Question

What does the ionic atmosphere do to the Fuoss–Kraus conductance minimum?

I want to apply the triple-ion theory of Fuoss and Kraus to tetrabutylammonium chloride in dioxane-rich water mixtures, treated as a 1:1 salt in a solvent of low permittivity. With a pair dissociation constant K and one dissociation constant k₃ for both triple ions, the theory gives

Λ = Λ₀√(K/c) + λ₀√(Kc)/k₃

when pairs dominate. So Λ√c is linear in c, and Λ has its minimum at c = k₃Λ₀/λ₀.

The derivation I know uses concentrations in place of activities and gives every ion its conductance at infinite dilution, as if there were no ionic atmosphere. Yet a low permittivity makes the Coulomb forces strong. Where does this assumption enter, what is the first correction when it is dropped, and how far does the minimum move? I have no fitted constants, so a model estimate will do.

Answer

The assumption enters twice: in the mass-action law of the pair, and in the conductances of the charge carriers. Both corrections are of first order in the ratio of the Bjerrum length to the Debye length, so they have to be taken together. The first increases the number of carriers and the second slows them down. For the three model solutions of section 6, whose parameters are assumed, the net effect lowers the concentration of the minimum by between 2.2 % and 20 %.

1. Where the assumption enters

Call the salt MX. The solution contains the simple ions M⁺ and X⁻, the neutral pair MX, and the triple ions M₂X⁺ and MX₂⁻. The stoichiometric concentration is c, the pair concentration is p, and Λ is the conductivity divided by c. Λ₀ is the sum of the limiting molar conductances of the two simple ions, and λ₀ is the same sum for the two triple ions. Formulas are in SI units, and K and k₃ have the dimension of a molar concentration. The symbols e, F, N_A and k_B denote the elementary charge and the Faraday, Avogadro and Boltzmann constants.

Four premises are kept throughout.

P1. There are no species besides these five. The pair is an ideal solute, and the solvent is a continuum at temperature T whose relative permittivity ε and viscosity η do not depend on c.

P2. The two triple ions have the same dissociation constant k₃.

P3. Pairs dominate, so that p may be replaced by c. Section 7 checks this for the models.

P4. The applied field is weak enough for the current to be linear in it.

Give the four charged species a common activity coefficient f; section 2 shows that they share one. The mass-action laws are

K = f²[M⁺][X⁻]/p,
k₃ = f[M⁺]p/(f[M₂X⁺]) = f[X⁻]p/(f[MX₂⁻]).   (1)

The coefficient cancels from the triple-ion equilibria, which have one charged species on each side. Each triple ion is therefore y = p/k₃ times as concentrated as the simple ion of the same sign. Electroneutrality reads [M⁺](1 + y) = [X⁻](1 + y), so the two simple ions have a common concentration n and the two triple ions a common concentration t:

n = √(Kp)/f,   t = yn.   (2)

The ionic strength is I = n + t, which is also the concentration of the charges of either sign. With P3,

I = I₀/f,   I₀ = √(Kc)(1 + y),   y = c/k₃.   (3)

A fraction 1/(1 + y) of the charges is carried by simple ions and the rest by triple ions. The average limiting conductance of a positive plus a negative carrier is thus

Λₐ = (Λ₀ + λ₀y)/(1 + y).   (4)

If the interaction between carriers reduces this by an amount ΔΛ, the molar conductance of the salt is

Λ = (I₀/c)·(1/f)·(Λₐ − ΔΛ).   (5)

The assumption you ask about is that the charged species do not interact, apart from the binding described by K and k₃. It sets f = 1 and ΔΛ = 0 in (5), which leaves the Fuoss–Kraus result

Λ_FK = √(K/c)(Λ₀ + λ₀y) = Λ₀√(K/c) + λ₀√(Kc)/k₃.   (6)

Let the subscript m mark values at the minimum of (6). There the two terms are equal, so yₘ = Λ₀/λ₀ and cₘ = k₃Λ₀/λ₀. In the variable u = ln(c/cₘ), equation (6) becomes

Λ_FK = Λₘ cosh(u/2),   Λₘ = 2√(KΛ₀λ₀/k₃).   (7)

2. The atmosphere shifts the pair equilibrium

Replace the assumption by the following premise.

P5. Apart from the binding described by K and k₃, the charged species interact as point charges, and their atmospheres obey the linearised Poisson–Boltzmann equation. Flow of the solvent obeys the Stokes equations.

Define the Bjerrum length ℓ, the inverse Debye length κ and a coupling parameter s by

ℓ = e²/(4πε₀εk_BT),   κ² = 8πN_AℓI,
s = κℓ/2 = √(2πN_Aℓ³I).   (8)

Thus 2s is the bare Coulomb energy, in units of k_BT, of two elementary charges one Debye length apart. We work to first order in s.

The potential at distance r from an ion of charge Q is Q exp(−κr)/(4πε₀εr). Subtracting the ion's own Coulomb potential and letting r go to zero leaves the potential of the atmosphere at the ion, −Qκ/(4πε₀ε). Integrating this over Q from 0 to ±e at fixed κ gives the excess chemical potential −e²κ/(8πε₀ε), which equals −k_BTs. This is the Debye–Hückel limiting law,

ln f = −s.   (9)

It depends on the ion through the square of its charge, so f is the same for all four species.

By (3) and (9), I = I₀ exp(s). Since s is proportional to √I, it has to satisfy

s = s₀ exp(s/2),   s₀ = √[2πN_Aℓ³√(Kc)(1 + y)].   (10)

The solution that vanishes with s₀ is s = s₀ + s₀²/2 + …, so to first order I = I₀(1 + s₀). The atmosphere lowers the chemical potential of the charged species, and more pairs dissociate. Because y is unchanged, the simple-ion and triple-ion terms of (6) gain the same factor. A constant factor would leave the minimum in place, but this one grows with c.

3. The atmosphere slows the carriers

The first contribution to ΔΛ is electrophoretic. By Poisson's equation, the atmosphere of the charge Q has the charge density

ρ(r) = −Qκ² exp(−κr)/(4πr).

A field E exerts the force ρE on it per unit volume. In Stokes flow, a point force produces at distance r a velocity whose average over directions is the force divided by 6πηr. Adding the spherical shells gives the velocity of the solvent at the ion:

v = ∫ [ρ(r)E/(6πηr)] 4πr² dr = −QEκ/(6πη),

with r running from 0 to ∞. This flow opposes the drift of the ion and does not depend on its mobility. Every carrier, simple or triple, therefore loses the molar conductance Feκ/(6πη). A positive and a negative carrier together lose twice as much, and with κ = 2s/ℓ that loss is

Ls,   where L = 2Fe/(3πηℓ).   (11)

The second contribution is the relaxation effect: the atmosphere of a drifting ion is distorted and pulls it back. The distortion depends on the kinetics of the carriers, for which the model takes two more premises.

P6. A charge changes between its simple and triple forms many times during the relaxation time of its atmosphere.

P7. The creation and recombination of opposite charges are left out of the motion of the atmosphere.

By P6 the atmosphere consists of one kind of positive and one kind of negative carrier, each with a population-weighted mobility, and their limiting conductances add up to Λₐ. With P4, P5 and P7, these are the conditions of Onsager's limiting law for a binary electrolyte. That law gives the relative change of the field acting on an ion as

ΔE/E = −(κℓ/3)·q/(1 + √q),

where q = 1/2 for a 1:1 electrolyte, whatever the two mobilities. Hence

ΔE/E = −βs,   β = (2 − √2)/3 = 0.195.   (12)

To first order in s the two losses add:

ΔΛ = (βΛₐ + L)s.   (13)

4. The corrected conductance

Inserting (9) and (13) into (5) gives

Λ = Λ_FK exp(s)[1 − (β + L/Λₐ)s],   (14)

with s determined by (10). Expanding to first order yields the correction we are after:

Λ = Λ_FK(1 + g),   g = s₀(1 − β − L/Λₐ).   (15)

The three terms in g are, in order, the extra dissociation, the relaxation effect and electrophoresis. Equation (15) holds under P1 to P7 for s₀ ≪ 1.

To see its sign, define an effective Stokes radius R of the carriers by Λₐ = Fe/(3πηR). Then L/Λₐ = 2R/ℓ, and g is positive when ℓ > 2R/(1 − β). At a given R, a sufficiently low permittivity therefore makes the gain in carriers outweigh their loss of mobility, and the atmosphere raises the conductance.

Multiplying (15) by √c gives

Λ√c = √K(Λ₀ + λ₀y) + √K·s₀[(1 − β)(Λ₀ + λ₀y) − L(1 + y)].   (16)

The first term is the Fuoss–Kraus straight line. By (10), s₀ is proportional to y^(1/4)(1 + y)^(1/2), and the second term is this factor times a linear function of y. The plot of Λ√c against c is therefore curved.

5. The displacement of the minimum

To first order, (7) and (15) give

ln Λ = ln Λₘ + ln cosh(u/2) + g.

The minimum lies where ½ tanh(u/2) + dg/du = 0. Call its position δ = ln(c_min/cₘ). Since δ is of first order, we may replace ½ tanh(δ/2) by δ/4 and evaluate dg/du at u = 0:

δ = −4 dg/du at u = 0.   (17)

The factor 4 is the reciprocal of the curvature of ln Λ_FK at its minimum.

Two abbreviations are useful. The fraction of the charges carried by triple ions at cₘ is

w = yₘ/(1 + yₘ) = Λ₀/(Λ₀ + λ₀),

and the value of L/Λₐ there is

b = (L/2)(1/Λ₀ + 1/λ₀).

Using d/du = y d/dy on (10) and (4), we find at u = 0

d ln s₀/du = 1/4 + w/2,
d ln(1/Λₐ)/du = w − 1/2.

Write sₘ for s₀ at cₘ. The part (1 − β)s₀ of g then has the derivative (1 − β)sₘ(1 + 2w)/4. For the part −Ls₀/Λₐ the two logarithmic derivatives add, which gives −bsₘ(6w − 1)/4. Equation (17) becomes

δ = −sₘ[(1 − β)(1 + 2w) − b(6w − 1)],   (18)

where

sₘ = √[2πN_Aℓ³(1 + yₘ)]·(yₘKk₃)^(1/4).   (19)

The minimum moves to lower concentration when the square bracket in (18) is positive. Because Λ_FK is stationary at cₘ, the displacement affects the height of the minimum at second order, and to first order

Λ_min = Λₘ(1 + gₘ),   gₘ = sₘ(1 − β − b).   (20)

These results also give the error in the constants obtained by applying (6) to a solution that obeys (15). Suppose that Λ₀ and λ₀ are known, and that a tangent Y₀ + Y₁c is drawn to the plot of Λ√c at cₘ. According to (6), the constants are K = (Y₀/Λ₀)² and k₃ = λ₀Y₀/(Λ₀Y₁).

For the uncorrected line, Y₀ = Y₁cₘ. Multiplying that line by 1 + g and differentiating at cₘ changes its slope by the fraction gₘ + 2 dg/du = gₘ − δ/2. The intercept changes by the fraction gₘ − 2 dg/du = gₘ + δ/2. The apparent constants therefore obey

ln(k₃,app/k₃) = δ,
ln(K_app/K) = 2gₘ + δ = −sₘ(2w − 1)(1 − β − 3b).   (21)

Reading the constants from the position and height of the minimum, through k₃ = c_min λ₀/Λ₀ and K = c_min(Λ_min/2Λ₀)², gives the same two errors. Agreement between these two readings is thus no test of the assumption at this order.

6. The size of the correction

I represent your solutions by three models of a 1:1 salt in a solvent of low permittivity at T = 298 K. All three have the assumed values η = 0.0012 Pa s, Λ₀ = 30 S cm²/mol and λ₀ = 10 S cm²/mol, so that yₘ = 3 and w = 0.75. The remaining parameters, also assumed, are these:

Parameter | Model 1 | Model 2 | Model 3
ε | 2.5 | 3.0 | 3.5
K (mol/L) | 1 × 10⁻¹⁴ | 1 × 10⁻¹² | 1 × 10⁻¹⁰
k₃ (mol/L) | 3 × 10⁻⁵ | 1 × 10⁻⁴ | 3 × 10⁻⁴

The results below belong to these models and are not measured properties of tetrabutylammonium chloride or of dioxane–water mixtures. Equations (3), (7), (8), (11) and (18) to (21) give:

Quantity | Model 1 | Model 2 | Model 3
ℓ (nm) | 22.4 | 18.7 | 16.0
cₘ (mol/L) | 9.0 × 10⁻⁵ | 3.0 × 10⁻⁴ | 9.0 × 10⁻⁴
Λₘ (S cm²/mol) | 6.3 × 10⁻⁴ | 0.0035 | 0.020
I₀ at cₘ (mol/L) | 3.8 × 10⁻⁹ | 6.9 × 10⁻⁸ | 1.2 × 10⁻⁶
sₘ | 0.0127 | 0.0414 | 0.137
b | 0.0813 | 0.0975 | 0.114
gₘ | 0.0092 | 0.029 | 0.094
δ | −0.022 | −0.069 | −0.22
c_min/cₘ = exp(δ) | 0.98 | 0.93 | 0.80
ln(K_app/K) | −0.0036 | −0.011 | −0.032

In each model the minimum moves up and towards lower concentration. Its relative displacement in c is more than twice its relative rise in Λ. In K_app the rise and the displacement largely cancel, so that the logarithmic error of K is less than a fifth of that of k₃.

The table also answers your concern about the strong Coulomb forces. Putting the stoichiometric concentration cₘ in place of I in (8) would give s = 2.0, 2.7 and 3.7, all greater than 1. The atmosphere, however, is made of the charged species, and I₀/cₘ is 0.0013 in model 3 and smaller in the other two. By (19), sₘ⁴ is proportional to ℓ⁶Kk₃ at fixed yₘ. With the assumed constants, the fall of Kk₃ from model 3 to model 1 outweighs the growth of ℓ⁶, and the model of lowest permittivity has the smallest correction.

For model 3, the three parts of δ are:

extra dissociation, −sₘ(1 + 2w) = -0.342
relaxation, +βsₘ(1 + 2w) = 0.067
electrophoresis, +bsₘ(6w − 1) = 0.054

The two mobility terms cancel 35 % of the first term. Correcting the activities while keeping the limiting conductances would overstate the displacement by a factor of 1.5. The kinetic premises P6 and P7 enter through the relaxation term.

The concentration, expressed as u = ln(c/cₘ), is varied in the plot of Λ/Λₘ for model 3 (ε = 3.5), with s obtained from (10) at each point. Correcting the activities alone multiplies the Fuoss–Kraus curve by exp(s), which raises its minimum and moves it from u = 0 to lower concentration. The loss of mobility in (14) undoes part of both changes and leaves the minimum at u = −0.21, close to the first-order value δ = −0.22.

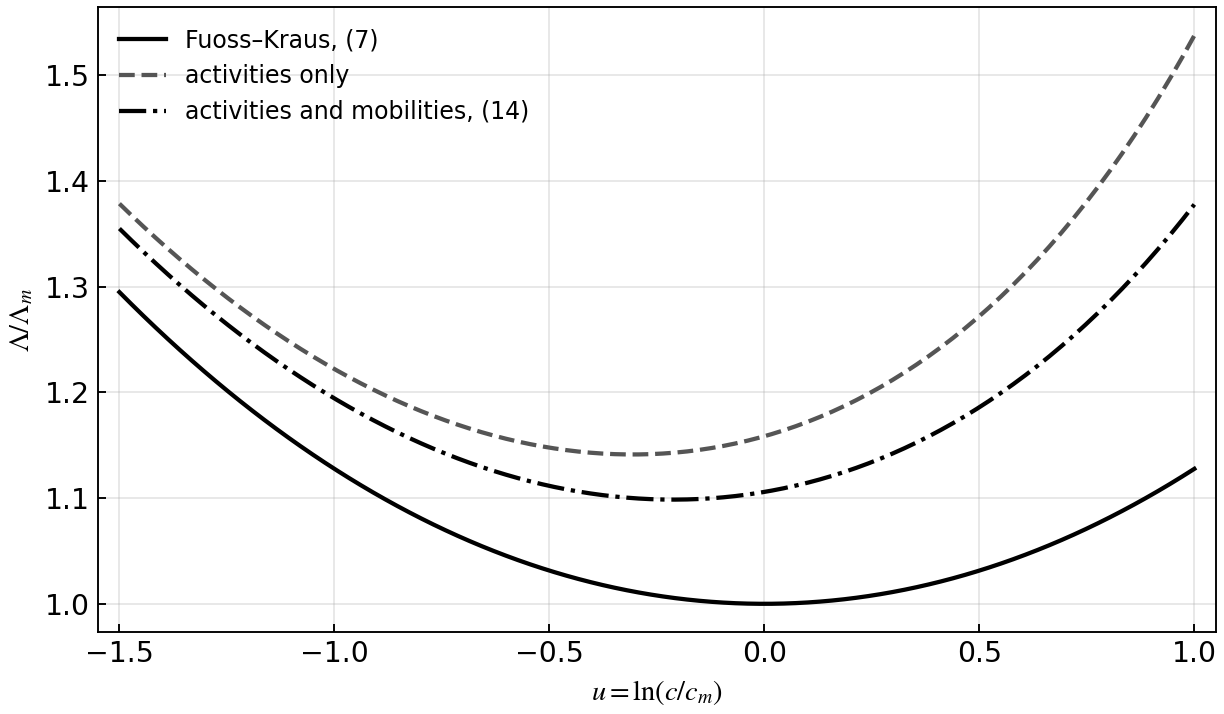

In model 3, between cₘ/10 and 2cₘ, the curvature of the Fuoss–Kraus plot is a smaller effect than the error in k₃. The correction g grows from 0.032 at cₘ/10 to 0.14 at 2cₘ. At these two concentrations the curve (16) lies 2.8 % and 1.2 % above its tangent at cₘ, while the k₃ read from that tangent is too small by 20 %. Most of the correction over this range is absorbed into a changed slope and intercept.

7. Two checks within the models

The first check concerns the expansion that led from (14) to (18). Solving (10) for s at each concentration and minimising (14) numerically gives δ = −0.0219 for model 1 and −0.212 for model 3. The first-order values are −0.0220 and −0.221, so the two methods agree to better than a tenth of δ in both cases. This comparison measures the error of the expansion at given (9) and (13), which are themselves first-order laws.

The second check concerns P3. Counting the M in all species gives c = p + n + 3t. To lowest order, with f = 1, the fraction of the salt outside pairs is

φ = √(K/c)(1 + 3y).

By (2), the conductivity is proportional to √p(Λ₀ + λ₀p/k₃), whose logarithmic derivative with respect to p is 1/2 + y/(yₘ + y). Restoring p = c(1 − φ) therefore adds to ln Λ the term

−φ[1/2 + y/(yₘ + y)].

At cₘ this term equals −φₘ. Used in place of g in (17), it displaces the minimum by

δ′ = (9yₘ − 1)√(K/cₘ).

For models 1, 2 and 3, φₘ is 1.1 × 10⁻⁴, 5.8 × 10⁻⁴ and 0.0033, and δ′ is 2.7 × 10⁻⁴, 0.0015 and 0.0087. In each model φₘ is less than a twentieth of gₘ, and δ′ is less than a twentieth of |δ|. With the other parameters fixed, these depletion terms scale as K^(1/2), whereas the atmosphere terms scale as K^(1/4). As K decreases and pairs dominate more completely, the correction from the atmosphere therefore becomes larger relative to the correction from the depletion of pairs.